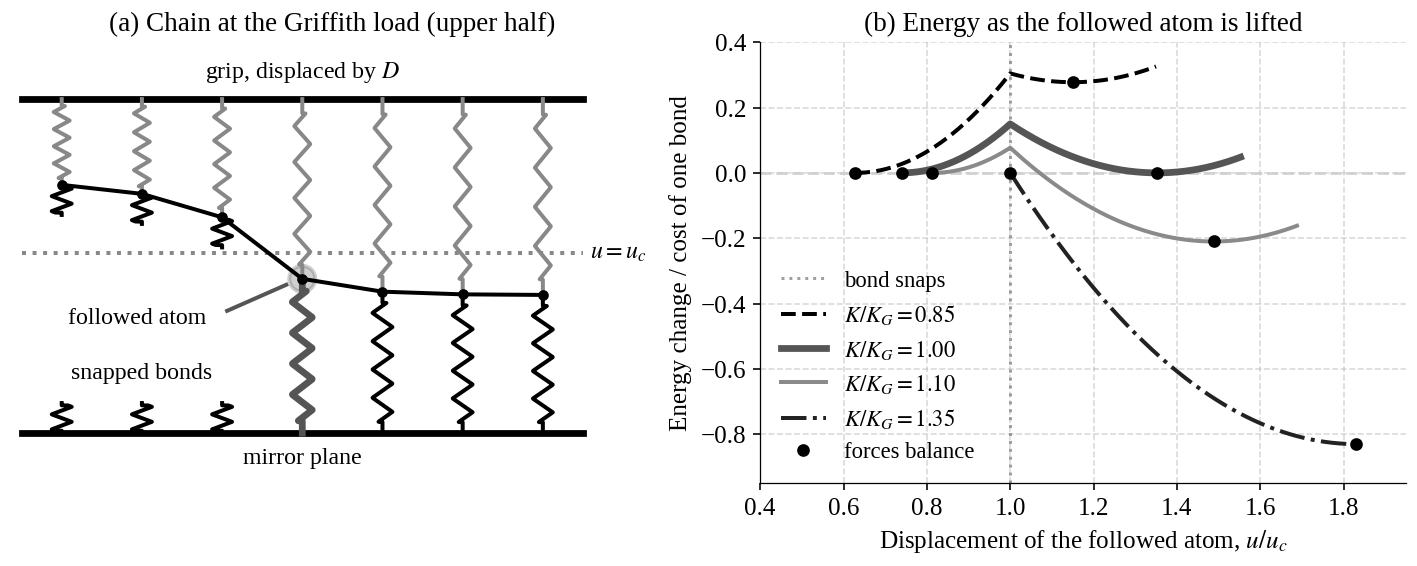

**Claim:** "Once the stress intensity $K$ exceeds the Griffith value $K_G$, a crack at rest must advance, because breaking the next bond lowers the energy."

**What limits it:** the thin grey curve in (b), for $K/K_G=1.10$.

Follow the circled atom in (a), the first one still bonded across the crack plane. In this one-row model chain its bond is linear until it snaps at $u=u_c$. As the atom is lifted, all the others relax. On the thin grey curve its journey ends about 0.2 bond costs below its start, so the step pays. Yet the atom starts in a force balance to the left of the dotted line, and the curve first rises. Without thermal motion, the atom stays there.

The load that frees it can be read from the Griffith curve alone, the thick one. Up to the snap everything is linear, so the atom's resting displacement grows in proportion to $K$. Take the abscissa of the thick curve's left dot and divide 1 by it: the result is the $K/K_G$ at which the resting atom reaches the dotted line. The legend contains a curve for this load, and its left dot sits exactly at the snapping point, with no climb left.

The same linearity sets the barrier, which scales as the square of the horizontal gap between left dot and dotted line. It therefore fades smoothly to zero, and just below the threshold even weak thermal motion could free the atom.

$K_G$ thus fixes the sign of the energy change between the two resting places, while the end of the climb fixes when a cold, resting crack moves. By then the atom's descent releases about 0.8 bond costs beyond what the bond consumed, and this surplus must go into atomic motion. The size of the delay belongs to this chain; more rows or other bonds would change it.